QUESTION

Can a sudden change of force constants produce squeezed phonons?

In a time-resolved diffuse X-ray experiment, a laser pulse excites a Ge crystal and the scattered intensity is recorded between the Bragg peaks as a function of delay. Suppose the pulse changes the interatomic force constants, either as a lasting step or as a very short kick, and exerts no force that is independent of the displacements. Why does the intensity oscillate if the mean displacement of every mode stays zero? How many phonons are created, in what sense are they squeezed, and how would a step differ from a kick in the signal?

ANSWER

In brief: the diffuse intensity measures the variance of a normal coordinate, not its mean. Changing the force constants leaves the mean at zero. After a step, however, the old thermal variances no longer fit the new oscillator, and a kick changes each momentum in proportion to the displacement. The variance then oscillates at twice the phonon frequency, and the phonons added to the modes come in pairs (q, −q).

1. Premises and conventions

(a) The crystal is harmonic and periodic before, during and after the excitation, without damping.
(b) The excitation changes the frequency of a mode but not its polarisation vector, so branches do not mix.
(c) Before the excitation, at t < 0, the modes are in thermal equilibrium at temperature T.
(d) The wave vector q is not equivalent to −q, that is, 2q is not a reciprocal lattice vector.
(e) The X-ray pulse is short compared with the phonon period, the detector sums over energy transfers, and displacements are kept to lowest order.

Frequencies ω are angular frequencies. Normal coordinates are mass-weighted, so each mode has unit mass. I write + for q and − for −q in one branch. Since atomic displacements are real, Q₋ = Q₊† and P₋ = P₊†. The two modes share the frequency ω, and their Hamiltonian is

H = P₊†P₊ + ω² Q₊†Q₊, with [Q₊, P₊†] = iħ and [Q₊, P₊] = 0.

Heisenberg's equations follow from these commutators:

dQ₊/dt = P₊, dP₊/dt = −ω² Q₊. (1)

It is sometimes handy to write Q₊ = (X + iY)/√2 and P₊ = (P_X + iP_Y)/√2 with Hermitian X, Y, P_X and P_Y. Then

H = ½(P_X² + ω²X²) + ½(P_Y² + ω²Y²),

which is a sum of two ordinary unit-mass oscillators. In a state that treats X and Y alike, ⟨Q₊†Q₊⟩ = ½(⟨X²⟩ + ⟨Y²⟩) = ⟨X²⟩. The variance ⟨Q₊†Q₊⟩ of the pair therefore equals that of the single real mode X.

2. What the diffuse intensity measures

Let atom κ of cell l sit at R_l + d_κ + u_lκ, and let K be the scattering vector. The scattering amplitude is

A = Σ f_κ exp[−iK·(R_l + d_κ + u_lκ)],

summed over l and κ. Take K = G + q with G a reciprocal lattice vector and q ≠ 0. The term without displacements contains Σ_l exp(−iq·R_l), which vanishes. The term linear in u is

A₁ = −i Σ f_κ (K·u_lκ) exp[−iK·(R_l + d_κ)].

Now insert the expansion in normal coordinates for N cells,

u_lκ = Σ e_κj(q′) Q_j(q′) exp(iq′·R_l)/√(N M_κ),

summed over q′ and the branches j. The sum over cells keeps q′ = q alone, so A₁ is a linear combination of the Q_j(q). Its absolute square is of second order in u. The other second-order contribution would be the product of the zeroth-order and second-order amplitudes, and it vanishes with the zeroth-order amplitude.

Different branches are uncorrelated in the thermal state, and by premise (b) they stay so. Each branch thus adds to the intensity a term

I_j(t) ∝ ⟨Q₊†Q₊⟩(t), (2)

with a prefactor that does not depend on time. The task is now to find this variance.

3. The initial state

Introduce ladder operators for the original frequency:

Q₊ = √(ħ/2ω) (a₊ + a₋†), P₊ = −i√(ħω/2) (a₊ − a₋†). (3)

They give H = ħω(a₊†a₊ + a₋†a₋ + 1). In thermal equilibrium both modes have the occupation

n = 1/[exp(ħω/k_BT) − 1],

while ⟨a₊⟩ = ⟨a₋⟩ = 0 and ⟨a₊a₋⟩ = 0. Inserting (3) yields the second moments:

V₀ ≡ ⟨Q₊†Q₊⟩ = (ħ/2ω)(2n + 1),
⟨P₊†P₊⟩ = (ħω/2)(2n + 1) = ω²V₀,
⟨Q₊†P₊ + P₊†Q₊⟩ = 0.

For the last line, ⟨Q₊†P₊⟩ = −(iħ/2)[n − (n + 1)] = iħ/2, and adding the complex conjugate gives zero.

Both kinds of excitation lead to linear equations of motion. The later coordinate therefore has the form Q₊(t) = αQ₊ + βP₊, with real numbers α and β and with the operators on the right taken just before the excitation. The three moments then give

⟨Q₊†Q₊⟩(t) = V₀ (α² + ω²β²). (4)

The same linearity gives ⟨Q₊(t)⟩ = α⟨Q₊⟩ + β⟨P₊⟩ = 0. The mean displacement stays zero at every delay, whatever the variance does.

4. A lasting step from ω to ω′

At t = 0 the frequency jumps to ω′ > 0. Integrate (1) over an interval around t = 0 and let the interval shrink. The right-hand sides stay bounded, so Q₊ and P₊ are both continuous. For t > 0,

Q₊(t) = Q₊ cos ω′t + (P₊/ω′) sin ω′t.

Hence α = cos ω′t and β = (sin ω′t)/ω′, and (4) becomes

⟨Q₊†Q₊⟩(t) = V₀ [cos² ω′t + (ω/ω′)² sin² ω′t]. (5)

Since sin² ω′t = ½(1 − cos 2ω′t), the oscillation has angular frequency 2ω′. The variance moves between V₀ and (ω/ω′)²V₀. After a softening (ω′ < ω) it never falls below its initial value. After a stiffening it never rises above it.

5. The phonons created by the step

Phonons after the step are quanta of the new Hamiltonian. Their operators b₊ and b₋ are defined by (3) with ω replaced by ω′, which can be solved for b₊:

b₊ = (ω′Q₊ + iP₊)/√(2ħω′).

Because Q₊ and P₊ are continuous, the old expressions (3) may be inserted at t = 0:

b₊ = ½[√(ω′/ω) + √(ω/ω′)] a₊ + ½[√(ω′/ω) − √(ω/ω′)] a₋†.

Define the squeeze parameter

r = ½ ln(ω/ω′), so that e^r = √(ω/ω′).

The brackets are then hyperbolic functions, and

b₊ = a₊ cosh r − a₋† sinh r. (6)

The relation for b₋ follows by exchanging + and −. A new annihilation operator contains an old creation operator, and that is why phonons appear. Their mean number is

n′ = ⟨b₊†b₊⟩ = n cosh² r + (n + 1) sinh² r.

With cosh² r + sinh² r = cosh 2r and sinh² r = ½(cosh 2r − 1) this becomes

n′ + ½ = (n + ½) cosh 2r = (n + ½)(ω² + ω′²)/(2ωω′). (7)

Softening and stiffening by the same ratio create the same number of phonons, since cosh 2r is even in r.

Two facts show that the phonons come in pairs. First, (6) implies

b₊†b₊ − b₋†b₋ = a₊†a₊ − a₋†a₋,

because the mixed terms cancel and cosh² r − sinh² r = 1. The step can change the two occupations only together, as the conservation of crystal momentum demands.

Second, the two modes become correlated:

⟨b₊b₋⟩ = −cosh r sinh r (n + 1 + n) = −(n + ½) sinh 2r.

At T = 0 the state can be written down. Inverting (6) gives a₊ = b₊ cosh r + b₋† sinh r, and the old vacuum obeys a₊|vac⟩ = a₋|vac⟩ = 0. Try a sum over states with m new phonons in each mode:

|vac⟩ = Σ c_m |m, m⟩.

The component of a₊|vac⟩ along |m, m+1⟩ must vanish:

√(m+1) (c_{m+1} cosh r + c_m sinh r) = 0.

So c_m = c₀(−tanh r)^m, and normalisation gives |c₀| = 1/cosh r. The condition from a₋ is the same by symmetry. The old vacuum is thus a superposition of 0, 1, 2, … pairs, with mean pair number sinh² r. This agrees with (7) at n = 0.

6. In what sense the state is squeezed

Now express the variance through the new phonons. Under the new Hamiltonian b₊b₋ acquires the factor exp(−2iω′t), so

⟨Q₊†Q₊⟩(t) = (ħ/2ω′)[2n′ + 1 + 2 Re(⟨b₊b₋⟩ e^(−2iω′t))]
= (ħ/2ω′)(2n + 1)[cosh 2r − sinh 2r cos 2ω′t]. (8)

This is (5) in another form. The oscillating part comes entirely from the pair correlation. If the new modes had the same occupation n′ but no pair correlation, the intensity would be constant.

The bracket in (8) runs between e^(−2|r|) and e^(2|r|). A new oscillator with occupation n and no pair correlation would have the constant value 1 there. Once per half phonon period the variance is compressed by e^(−2|r|) relative to that reference, and a quarter of a phonon period later it is stretched by the inverse factor.

For a softening, the compressed moment is t = 0 itself: the old distribution is too narrow for the new, wider potential.

Squeezing below the zero-point level ħ/2ω′ is a stronger statement. By (8) it requires (2n + 1)e^(−2|r|) < 1. At n = 0 any r ≠ 0 is enough. At high occupation the state is a squeezed thermal state whose variance can stay above the zero-point level throughout.

7. A short kick

Let the frequency be ω before and after, and add at t = 0 the term

H_kick = λ δ(t) Q₊†Q₊ = (λ/2) δ(t)(X² + Y²).

For one real mode this is the kick (λ/2)δ(t)Q². The strength λ has the unit of a frequency, and λ < 0 is a momentary softening.

To find its effect, replace δ(t) by a rectangular pulse of duration τ and height 1/τ. During the pulse

dQ₊/dt = P₊, dP₊/dt = −(ω² + λ/τ) Q₊.

P₊ stays bounded as τ → 0, so Q₊ changes by an amount of order τ. P₊ changes by −λQ₊ plus terms of order τ. In the limit,

Q₊ → Q₊, P₊ → P₊ − λQ₊. (9)

Each configuration receives an impulse proportional to its own displacement. Opposite displacements receive opposite impulses, so the mean impulse is zero.

Free motion after the kick gives

Q₊(t) = Q₊ [cos ωt − (λ/ω) sin ωt] + (P₊/ω) sin ωt.

Inserting the two coefficients into (4),

⟨Q₊†Q₊⟩(t) = V₀ {[cos ωt − (λ/ω) sin ωt]² + sin² ωt}
= V₀ [1 − (λ/ω) sin 2ωt + (λ/ω)² sin² ωt]. (10)

For the phonon number, insert (9) into the definition of the ladder operator. The operator after the kick is

a₊ − i(λ/2ω)(a₊ + a₋†).

Its mean occupation n_k follows as in section 5:

n_k + ½ = (n + ½)[1 + λ²/(2ω²)]. (11)

The coefficient of a₋† has magnitude |λ|/2ω. It plays the part of sinh r in (6), so define s ≥ 0 by

sinh s = |λ|/(2ω).

Then 1 + λ²/(2ω²) = cosh 2s. To find the extremes of (10), write its bracket as

1 + λ²/(2ω²) − (λ/ω) sin 2ωt − (λ²/2ω²) cos 2ωt.

The oscillating part has amplitude (|λ|/ω)√(1 + λ²/4ω²) = 2 sinh s cosh s = sinh 2s. The variance therefore runs between V₀e^(−2s) and V₀e^(2s).

8. Telling a step from a kick

Two signatures follow from (5) and (10).

- Start of the signal. After a step the variance starts with zero slope. After a kick its relative slope at t = 0⁺ is −2λ.
- Range. After a step the initial value is itself one of the two extremes. After a kick the variance passes both above and below the initial value.

In both cases the oscillation runs at twice the frequency of the mode after the excitation.

9. Numerical illustration

Take a transverse acoustic mode of a model crystal based on Ge, with q along a cube axis. In a cubic elastic medium such a wave obeys ρ ∂²u_y/∂t² = C₄₄ ∂²u_y/∂x², hence ω = q√(C₄₄/ρ). I use this long-wave relation as part of the model.

Inputs:
- C₄₄ = 67 GPa for Ge (compiled value, Råsander 2015)
- assumed density ρ = 5000 kg/m³
- wave number q = 1 nm⁻¹ and temperature T = 300 K

They give ω = 3.66 rad/ps and a thermal occupation n = 10.2.

Case A, a step. The excitation lowers C₄₄ by an assumed fraction of 0.1, for good. Since ω² is proportional to C₄₄, ω′ = ω√(1 − 0.1) = 3.47 rad/ps.
- Squeeze parameter: r = 0.0263
- Phonons added to each of the two modes, from (7): 0.0149
- Intensity relative to its initial value, from (5): rises from 1 to 1.11 at t = 0.452 ps, and is back at 1 after 0.905 ps

Case B, a kick. The frequency returns to ω at once, and the assumed strength is λ = −0.1 ω.
- Squeeze parameter: s = 0.0500
- Phonons added to each of the two modes, from (11): 0.0537
- Intensity relative to its initial value, from (10): first rises to a maximum of 1.11, then falls to a minimum of 0.905 at t = 0.650 ps

These ratios refer to the transverse acoustic part of the diffuse intensity. The smallest variance, in units of the zero-point variance of the final oscillator, is 20.4 in case A and 19.4 in case B. Both numbers exceed 1, so in this model the pump produces squeezed thermal states that stay above the zero-point level, with zero mean displacement throughout.

After the step the intensity starts flat and never falls below its initial value, whereas after the kick it starts with a finite slope and swings to both sides of that value. The curves show the transverse acoustic part from (5) and (10) against the delay, for q = 1 nm⁻¹, ρ = 5000 kg/m³ and an initial C₄₄ of 67 GPa. The step lowers C₄₄ by a fraction of 0.1, and the kick has λ = −0.1 ω.

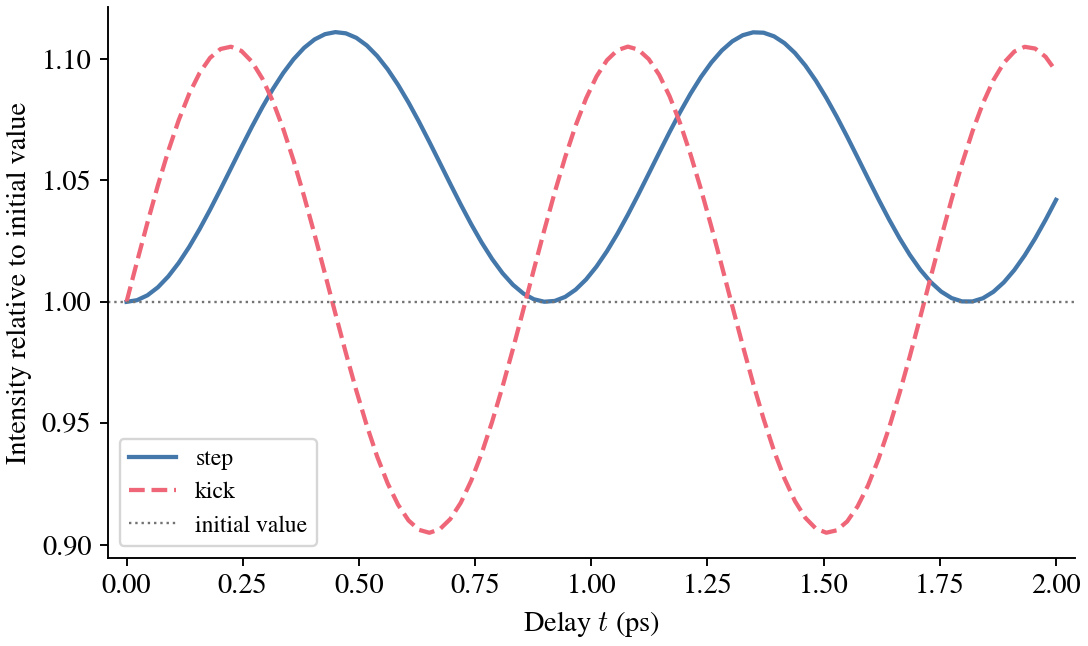

